# Can I drop the $dq/dR$ terms from the forces of a charge-equilibration neural network potential?

## Question

I am deriving the forces for a potential in which neural networks predict an electronegativity $\chi_i(R)$ for each of $N$ atoms from the positions $R$. The atoms carry Gaussian charges, which I get from the linear system

$$Aq+\lambda\mathbf 1=-\chi(R),\qquad \sum_i q_i=Q,$$

where $A$ holds the Coulomb interactions and the atomic hardnesses. I have two choices for the energy. The first is the quadratic function whose minimum gave the charges, plus a repulsive term. The second is the Coulomb energy and the repulsion, plus further atomic networks that take the charges as inputs.

The charges depend on all positions, so the chain rule produces terms with $dq/dR$. May I drop them, as in the Hellmann–Feynman theorem? If not, do I have to solve a separate linear system for each of the $3N$ coordinates? Could someone derive this from the start and work through a NaCl molecule with numbers?

## Answer

The $dq/dR$ terms cancel for your first energy and in general remain for the second. When they remain, one additional linear solve, with the matrix that gave the charges, supplies them for all $3N$ coordinates. The general result is Eq. (13) below.

### 1. Premises and conventions

1. There are $N\ge2$ atoms at distinct positions $\mathbf R_1,\dots,\mathbf R_N$ in vacuum, without periodic images or an external field. $R$ stands for all $3N$ Cartesian coordinates, $x$ for any one of them, and $r_{ij}=|\mathbf R_i-\mathbf R_j|$.
2. Atom $i$ carries the charge $eq_i$, where $e$ is the elementary charge, so $q_i$ is a pure number and is positive for a cation. The total $Q$ does not depend on $R$. The symbols $q$ and $\chi$ denote columns of $N$ entries, $\mathbf 1$ is the column of ones, and $\kappa=e^2/4\pi\varepsilon_0$.
3. The charge of atom $i$ is spread over the normalised Gaussian
$$f_i(\mathbf r)=(2\pi s_i^2)^{-3/2}\exp\left(-\frac{|\mathbf r-\mathbf R_i|^2}{2s_i^2}\right),$$
whose width $s_i>0$ does not depend on $R$.
4. Each electronegativity $\chi_i(R)$ is a continuously differentiable function of the positions. Each atom has a constant hardness $J_i>0$. Both have the dimension of energy.
5. At every geometry the charges minimise
$$U(R,q)=\chi\cdot q+\tfrac12\,q^{\mathsf T}Aq,\qquad A_{ij}=C_{ij}+J_i\delta_{ij},\tag{1}$$
subject to $\mathbf 1\cdot q=Q$. Here $\tfrac12q^{\mathsf T}Cq$ is the Coulomb energy of the Gaussian clouds, including their self-energies.
6. The potential energy is a continuously differentiable function $\mathcal E(R,q)$, evaluated at those charges:
$$E(R)=\mathcal E\big(R,q(R)\big).\tag{2}$$
The force along $x$ is $-dE/dx$.

Throughout, $\partial/\partial x$ holds the charges fixed, while $d/dx$ includes their change. Premises 5 and 6 involve two different functions: $U$ selects the charges and $\mathcal E$ assigns the energy.

### 2. The Coulomb matrix

The Fourier transform of a cloud is $\tilde f_i(\mathbf k)=e^{-i\mathbf k\cdot\mathbf R_i}e^{-k^2s_i^2/2}$, and that of $1/r$ is $4\pi/k^2$. The convolution theorem therefore gives

$$C_{ij}=\kappa\iint\frac{f_i(\mathbf r)f_j(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'=\kappa\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,\tilde f_i^{\,*}\tilde f_j.\tag{3}$$

The two Gaussian factors combine into $e^{-k^2g_{ij}^2/2}$ with $g_{ij}^2=s_i^2+s_j^2$. The angular integral of the phase factor is $4\pi\sin(kr_{ij})/(kr_{ij})$. With the indices on $r$ and $g$ suppressed,

$$C_{ij}=\frac{2\kappa}{\pi r}\,I(r),\qquad I(r)=\int_0^\infty e^{-k^2g^2/2}\,\frac{\sin kr}{k}\,dk.$$

Differentiating under the integral sign leaves a Gaussian cosine integral,

$$I'(r)=\int_0^\infty e^{-k^2g^2/2}\cos kr\,dk=\sqrt{\frac\pi2}\,\frac{e^{-r^2/2g^2}}{g}.$$

Since $I(0)=0$, integration over $r$ gives $I=(\pi/2)\operatorname{erf}(r/\sqrt2g)$. The off-diagonal elements are thus

$$A_{ij}=C_{ij}=\phi_{ij}(r_{ij}),\qquad \phi_{ij}(r)=\frac{\kappa}{r}\operatorname{erf}\left(\frac{r}{\sqrt2\,g_{ij}}\right).\tag{4}$$

For the diagonal, let $r\to0$, use $\operatorname{erf}(z)/z\to2/\sqrt\pi$, and put $g_{ii}=\sqrt2\,s_i$:

$$C_{ii}=\frac{\kappa}{\sqrt\pi\,s_i},\qquad A_{ii}=J_i+\frac{\kappa}{\sqrt\pi\,s_i}.\tag{5}$$

The diagonal does not depend on the positions. The off-diagonal elements depend on them through

$$\phi_{ij}'(r)=\kappa\sqrt{\frac2\pi}\,\frac{e^{-r^2/2g_{ij}^2}}{g_{ij}\,r}-\frac{\phi_{ij}(r)}{r}.\tag{6}$$

The matrix $A$ is symmetric by Eq. (4). It is also positive definite. For any real column $v$, Eq. (3) gives

$$v^{\mathsf T}Cv=\kappa\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,\Big|\sum_iv_i\tilde f_i\Big|^2\ge0,$$

and the hardnesses add $\sum_iJ_iv_i^2$, which is positive for $v\ne0$.

### 3. The charges

Introduce a multiplier $\lambda$ and make $U+\lambda(\mathbf 1\cdot q-Q)$ stationary in $q$ and $\lambda$. Because $A$ is symmetric, $\partial U/\partial q=\chi+Aq$, and the conditions are

$$Aq+\lambda\mathbf 1=-\chi,\qquad \mathbf 1\cdot q=Q.\tag{7}$$

The first says that $\partial U/\partial q_i$ has the same value, $-\lambda$, on every atom. Together they form a bordered system of size $N+1$:

$$M\begin{pmatrix}q\\\lambda\end{pmatrix}=\begin{pmatrix}-\chi\\Q\end{pmatrix},\qquad M=\begin{pmatrix}A&\mathbf 1\\\mathbf 1^{\mathsf T}&0\end{pmatrix}=M^{\mathsf T}.\tag{8}$$

**The solution is unique.** Suppose $M$ sends $(v,\nu)$ to zero, so that $Av+\nu\mathbf 1=0$ and $\mathbf 1\cdot v=0$. The scalar product of the first equation with $v$ gives $v^{\mathsf T}Av=0$. Positive definiteness forces $v=0$, and then $\nu=0$. Hence $M$ is invertible at every geometry.

**It is the minimum.** Any other admissible set of charges is $q+v$ with $v\ne0$ and $\mathbf 1\cdot v=0$. By Eq. (7),

$$U(R,q+v)-U(R,q)=v\cdot(\chi+Aq)+\tfrac12v^{\mathsf T}Av=\tfrac12v^{\mathsf T}Av>0.$$

**It is differentiable.** By Cramer's rule, $q$ and $\lambda$ are polynomials in the entries of $A$ and $\chi$ divided by $\det M$, which does not vanish. Those entries are continuously differentiable in $R$, so $q(R)$ and $\lambda(R)$ are too.

### 4. How the charges respond to a displacement

Differentiate both parts of Eq. (7) with respect to $x$, using that $Q$ is constant:

$$A\frac{dq}{dx}+\frac{d\lambda}{dx}\mathbf 1=-\frac{\partial\chi}{\partial x}-\frac{\partial A}{\partial x}q,\qquad \mathbf 1\cdot\frac{dq}{dx}=0.$$

This is again a system with the matrix $M$:

$$M\begin{pmatrix}dq/dx\\d\lambda/dx\end{pmatrix}=\begin{pmatrix}-b_x\\0\end{pmatrix},\qquad b_x\equiv\frac{\partial\chi}{\partial x}+\frac{\partial A}{\partial x}\,q.\tag{9}$$

The column $b_x$ is the rate at which the displacement would change $\partial U/\partial q$ if the charges stayed as they were. The charges then move so as to make the entries of $\partial U/\partial q$ equal again.

The chain rule applied to Eq. (2) gives

$$\frac{dE}{dx}=\frac{\partial\mathcal E}{\partial x}+p\cdot\frac{dq}{dx},\qquad p_i\equiv\frac{\partial\mathcal E}{\partial q_i}.\tag{10}$$

I will call the first term the *frozen-charge term* and the second the *response term*. Equations (9) and (10) already determine the forces, but used as they stand they need $3N$ solves, one for each right-hand side $b_x$.

### 5. When the energy is the minimised function

Your first choice is

$$\mathcal E_{\rm I}=U(R,q)+V(R),$$

with a repulsion $V$ that does not depend on the charges. Then $p=\chi+Aq$, which equals $-\lambda\mathbf 1$ by Eq. (7). The response term is

$$p\cdot\frac{dq}{dx}=-\lambda\,\mathbf 1\cdot\frac{dq}{dx}=0,$$

by the last row of Eq. (9). What remains is

$$\frac{dE_{\rm I}}{dx}=\frac{\partial V}{\partial x}+q\cdot\frac{\partial\chi}{\partial x}+\frac12\,q^{\mathsf T}\frac{\partial A}{\partial x}\,q.\tag{11}$$

This is the Hellmann–Feynman form you had in mind. Neither $p$ nor $dq/dx$ has to vanish for it to hold. The entries of $p$ are equal and the entries of $dq/dx$ sum to zero, so the energy gained by adding charge to some atoms is cancelled, to first order, by removing it from the others. The derivatives of the electronegativity networks stay in the force, through $q\cdot\partial\chi/\partial x$.

### 6. Any other energy: one adjoint solve

For a general $\mathcal E$, Eq. (10) needs the scalar product of each $dq/dx$ with one column $p$, and that column is the same for all coordinates. Define the *adjoint* variables, a column $w$ and a number $\mu$, by

$$M\begin{pmatrix}w\\\mu\end{pmatrix}=\begin{pmatrix}p\\0\end{pmatrix},\qquad\text{that is,}\qquad Aw+\mu\mathbf 1=p,\quad\mathbf 1\cdot w=0.\tag{12}$$

They exist and are unique because $M$ is invertible. The last entry on the right is zero because $\mathcal E$ does not depend on $\lambda$.

Now write the response term as a product of columns of length $N+1$, insert Eq. (12), use $M^{\mathsf T}=M$, and then insert Eq. (9):

$$\begin{aligned}
p\cdot\frac{dq}{dx}&=\begin{pmatrix}p\\0\end{pmatrix}^{\mathsf T}\begin{pmatrix}dq/dx\\d\lambda/dx\end{pmatrix}
=\begin{pmatrix}w\\\mu\end{pmatrix}^{\mathsf T}M\begin{pmatrix}dq/dx\\d\lambda/dx\end{pmatrix}\\
&=\begin{pmatrix}w\\\mu\end{pmatrix}^{\mathsf T}\begin{pmatrix}-b_x\\0\end{pmatrix}=-\,w\cdot b_x.
\end{aligned}$$

The derivatives of the charges have been eliminated, and Eq. (10) becomes

$$\boxed{\;\frac{dE}{dx}=\frac{\partial\mathcal E}{\partial x}-w\cdot\left(\frac{\partial\chi}{\partial x}+\frac{\partial A}{\partial x}\,q\right)\;}\tag{13}$$

This holds under premises 1–6 for every coordinate $x$. Equation (12) makes no reference to $x$, so one solution $w$ serves for all of them. Equivalently, the forces are minus the gradient of the single scalar $\mathcal E-w\cdot(\chi+Aq)$, taken with the numbers $q$ and $w$ held fixed.

Section 5 is a special case. If $p$ is a multiple of $\mathbf 1$, then $w=0$ with $\mu$ equal to that multiple solves Eq. (12), and by uniqueness it is the solution. Conversely, $w=0$ in Eq. (12) gives $p=\mu\mathbf 1$. So **$w$ vanishes if and only if $\mathcal E$ is stationary, at the equilibrated charges, under all transfers of charge between atoms.** For $\mathcal E_{\rm I}$ one has $w=0$ and $\mu=-\lambda$.

### 7. Networks that take the charges as inputs

Your second choice is

$$\mathcal E_{\rm II}=\tfrac12\,q^{\mathsf T}Cq+V(R)+\sum_i\varepsilon_i(R,q_i),\tag{14}$$

where $\varepsilon_i$ is the output of the energy network of atom $i$. Its charge gradient is $p_i=(Cq)_i+\partial\varepsilon_i/\partial q_i$. Equation (7) gives $(Cq)_i=-\chi_i-J_iq_i-\lambda$, and therefore

$$p_i=m_i-\lambda,\qquad m_i\equiv\frac{\partial\varepsilon_i}{\partial q_i}-\chi_i-J_iq_i.\tag{15}$$

Adding the same constant to all entries of $p$ shifts $\mu$ in Eq. (12) and leaves $w$ unchanged. Thus $w$ is driven by the mismatch $m_i$ between the slope of the energy network and the slope of the on-site term $\chi_iq_i+\tfrac12J_iq_i^2$ that was used to find the charges.

It vanishes when all the $m_i$ are equal. The choice $\varepsilon_i=\chi_iq_i+\tfrac12J_iq_i^2$ achieves this and turns $\mathcal E_{\rm II}$ into $\mathcal E_{\rm I}$. The premises impose no such relation on $\varepsilon_i$, and Section 11 gives an example with $w\ne0$.

### 8. The force on one atom, and its cost

Moving atom $n$ changes the off-diagonal elements in row $n$ and column $n$ of $A$. With the unit vector $\hat{\mathbf r}_{nj}=(\mathbf R_n-\mathbf R_j)/r_{nj}$, one has $\partial r_{nj}/\partial\mathbf R_n=\hat{\mathbf r}_{nj}$. The row contributes $w_nq_j$ and the column contributes $w_jq_n$, so Eq. (13) gives

$$\mathbf F_n=-\frac{\partial\mathcal E}{\partial\mathbf R_n}+\sum_iw_i\frac{\partial\chi_i}{\partial\mathbf R_n}+\sum_{j\ne n}(w_nq_j+w_jq_n)\,\phi_{nj}'(r_{nj})\,\hat{\mathbf r}_{nj}.\tag{16}$$

Both bordered systems can be solved with one Cholesky factorisation of $A$, since $A$ is positive definite. Let $z=A^{-1}\mathbf 1$, for which $\mathbf 1\cdot z>0$. Multiplying the first part of Eq. (7) by $A^{-1}$ and fixing $\lambda$ from the constraint gives

$$q=-A^{-1}\chi-\lambda z,\qquad\lambda=-\frac{Q+z\cdot\chi}{\mathbf 1\cdot z}.$$

The same steps applied to Eq. (12) give

$$w=A^{-1}p-\mu z,\qquad\mu=\frac{z\cdot p}{\mathbf 1\cdot z}.$$

A force evaluation therefore runs as follows:

1. Evaluate $\chi$, build $A$ and factorise it.
2. Solve for $q$.
3. Evaluate $\mathcal E$ and its partial derivatives with respect to the positions and the charges.
4. Solve for $w$ with the same factors.
5. Assemble Eq. (16).

For a dense matrix the factorisation takes $O(N^3)$ operations and each solve with the factors takes $O(N^2)$. The $3N$ solves of Eq. (9) would add $O(N^3)$ operations. The adjoint solve and the pair sums in Eq. (16) add $O(N^2)$. If each $\chi_i$ depends on a bounded number of neighbours, the middle term of Eq. (16) has $O(N)$ nonzero contributions for all atoms together. The response terms of all forces then cost $O(N^2)$ once the charges are known.

### 9. What $w$ means, and what omitting it does

At fixed positions, change the right-hand side of Eq. (8) by $\delta\chi$ and $\delta Q$, leaving the function $\mathcal E$ as it is. The charges change according to $M(\delta q,\delta\lambda)=(-\delta\chi,\delta Q)$. The argument of Section 6 gives, to first order,

$$\delta E=p\cdot\delta q=-\,w\cdot\delta\chi+\mu\,\delta Q.\tag{17}$$

So $\mu=dE/dQ$, and $-w_i$ is the sensitivity of the energy to $\chi_i$ acting through the charges. The constraint $\mathbf 1\cdot w=0$ expresses that a common shift of all electronegativities is absorbed by $\lambda$ and moves no charge.

Suppose the atoms follow Newton's equations with the frozen-charge forces $-\partial\mathcal E/\partial x$, while the charges are re-equilibrated at every instant. The kinetic energy $K$ changes at the rate $-\sum_x\dot x\,\partial\mathcal E/\partial x$, and $E$ changes at the rate $\sum_x\dot x\,dE/dx$. Adding the two and using Eq. (13),

$$\frac{d}{dt}(K+E)=-\sum_x\dot x\;w\cdot b_x.$$

Hence $K+E$ is not conserved wherever this sum differs from zero. With the full forces the two rates cancel.

A check of the net force does not detect the omission. Let $\mathcal E$ and all $\chi_i$ be unchanged by a rigid translation. Then the first two terms of Eq. (16) each sum to zero over $n$. The third sums to zero in pairs, because $\hat{\mathbf r}_{jn}=-\hat{\mathbf r}_{nj}$ and its coefficient is symmetric in $n$ and $j$. The net force is zero with or without the response terms.

### 10. The neutral diatomic

Let atom 1 be Na and atom 2 be Cl, with $Q=0$, so that $q_2=-q_1$. Put Na at the origin and Cl at distance $r$ along an axis. The force on Cl along that axis is $F=-dE/dr$, and $F>0$ means repulsion. Write $\phi=A_{12}$, and let a prime denote the derivative of a function of $r$.

The first two rows of Eq. (8) are

$$(A_{11}-\phi)\,q_1+\lambda=-\chi_1,\qquad(\phi-A_{22})\,q_1+\lambda=-\chi_2.$$

Subtracting removes $\lambda$:

$$q_1=\frac{\Delta}{H},\qquad\Delta\equiv\chi_2-\chi_1,\qquad H\equiv A_{11}+A_{22}-2\phi.\tag{18}$$

Here $H=v^{\mathsf T}Av$ for $v=(1,-1)$, so $H>0$, and Na is the cation when Cl has the larger electronegativity.

The adjoint system has the same matrix, with $p$ in place of $-\chi$. The same subtraction gives

$$w_1=-w_2=\frac{p_1-p_2}{H}.\tag{19}$$

The column of Eq. (9) is $b_r=(\chi_1'-q_1\phi',\;\chi_2'+q_1\phi')$. Therefore $w\cdot b_r=-w_1(\Delta'+2q_1\phi')$, and Eq. (13) reads

$$\frac{dE}{dr}=\frac{\partial\mathcal E}{\partial r}+w_1\,(\Delta'+2q_1\phi').\tag{20}$$

For two atoms this can be confirmed directly. Since $H'=-2\phi'$, the quotient rule applied to Eq. (18) gives

$$\frac{dq_1}{dr}=\frac{\Delta'+2q_1\phi'}{H}.\tag{21}$$

The response term of Eq. (10) is $(p_1-p_2)\,dq_1/dr$, which by Eqs. (19) and (21) is the last term of Eq. (20).

### 11. Numbers for a model NaCl molecule

Take one descriptor $G$, networks with a single neuron each, and an exponential repulsion:

$$G=e^{-r/\ell},\qquad\chi_i=c_i+a_i\tanh G,\qquad\varepsilon_i=u_i\tanh(q_i-G),\qquad V=V_0e^{-r/\rho}.$$

All parameters are assumed round values, so the results belong to this model and are not properties of the real molecule. The assumed common parameters are $\ell=$ 2 Å, $V_0=$ 1000 eV and $\rho=$ 0.3 Å. The assumed atomic parameters are:

| Parameter | Na | Cl |
|---|---|---|
| width $s_i$ (Å) | 1.2 | 1.0 |
| hardness $J_i$ (eV) | 2 | 3 |
| offset $c_i$ (eV) | 3 | 8 |
| weight $a_i$ (eV) | −3 | 3 |
| weight $u_i$ (eV) | 2 | 6 |

We evaluate the force at $r=$ 2.4 Å, with $\kappa=$ 14.40 eV Å.

**Charges.** The combined width is $g_{12}=$ 1.562 Å. Equations (4) and (5) give $A_{11}=$ 8.770 eV, $A_{22}=$ 11.124 eV and $\phi=$ 5.253 eV, so $H=$ 9.388 eV. The descriptor is $G=$ 0.3012, which gives $\Delta=$ 6.754 eV. By Eq. (18), Na carries $q_1=$ 0.7195.

**Charge response.** Equation (6) gives $\phi'=$ -1.2475 eV/Å. With $G'=-G/\ell$,

$$\Delta'=(a_2-a_1)\,G'\operatorname{sech}^2G,$$

which is -0.8263 eV/Å. Hence $\Delta'+2q_1\phi'=$ -2.6214 eV/Å, and Eq. (21) gives $dq_1/dr=$ -0.2792 per Å. Stretching the bond lowers the charge on Na, both because $\Delta$ falls and because $H$ rises. These charges and this response are common to the two energies.

**First energy.** Here $w_1=0$, and Eq. (11) becomes

$$\frac{dE_{\rm I}}{dr}=V'-q_1\Delta'-q_1^2\phi'.$$

The three terms, with their signs, are -1.1182, 0.5945 and 0.6458 eV/Å.

**Second energy.** Write $S_i=\operatorname{sech}^2(q_i-G)$, so that $S_1=$ 0.8436 and $S_2=$ 0.4069. Differentiating Eq. (14) gives

$$\frac{\partial\mathcal E_{\rm II}}{\partial r}=V'-q_1^2\phi'-G'(u_1S_1+u_2S_2),$$

$$p_1-p_2=(H-J_1-J_2)\,q_1+u_1S_1-u_2S_2.$$

The network term in the first line, with its sign, is 0.6217 eV/Å. The second line gives $p_1-p_2=$ 2.403 eV, so $w_1=$ 0.2560 by Eq. (19). Because $p_1-p_2$ is positive and $dq_1/dr$ is negative, the charge transfer that accompanies stretching lowers $E_{\rm II}$.

The table collects the terms of Eq. (20). Its last row is an independent check: a central difference of $E(r)$ with displacements of ±0.0001 Å and the charges solved afresh at each distance.

| Quantity (eV/Å) | $\mathcal E_{\rm I}$ | $\mathcal E_{\rm II}$ |
|---|---|---|
| frozen-charge term | 0.1221 | 0.1493 |
| response term | 0 | -0.6710 |
| their sum, $dE/dr$ | 0.1221 | -0.5217 |
| central difference | 0.1221 | -0.5217 |

For the first energy the frozen-charge term reproduces the slope, although the charges change with $r$. For the second, dropping the response term reverses the sign of the force at this distance: it predicts an attraction of 0.149 eV/Å, whereas the energy gives a repulsion of 0.522 eV/Å.

The omission also moves the point at which a geometry optimisation stops. The frozen-charge force of the second model vanishes at $r=$ 2.356 Å. The full force of Eq. (20) vanishes at $r=$ 2.579 Å, where $E_{\rm II}$ has a local minimum and is lower by 0.069 eV.

Between these two zeros the curves of the full and the frozen-charge force lie on opposite sides of $F=0$, so the frozen-charge force pulls the atoms together where the energy pushes them apart. The plot shows both forces on Cl against $r$ for the second energy, with the assumed parameters held fixed and the charges re-equilibrated at each distance. The gap between the curves is the contribution of the response term, which is repulsive over the whole range shown.

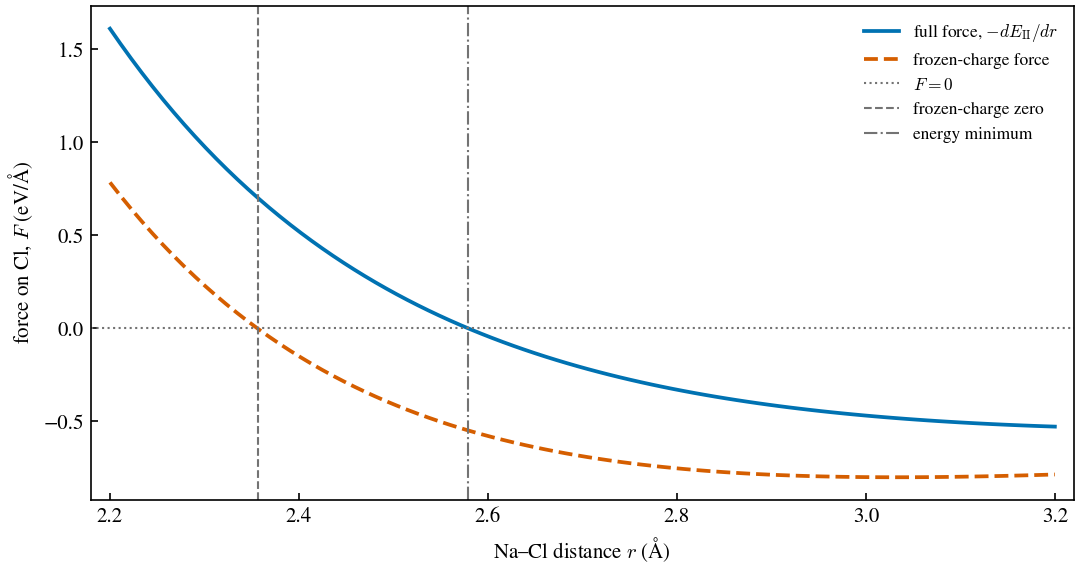

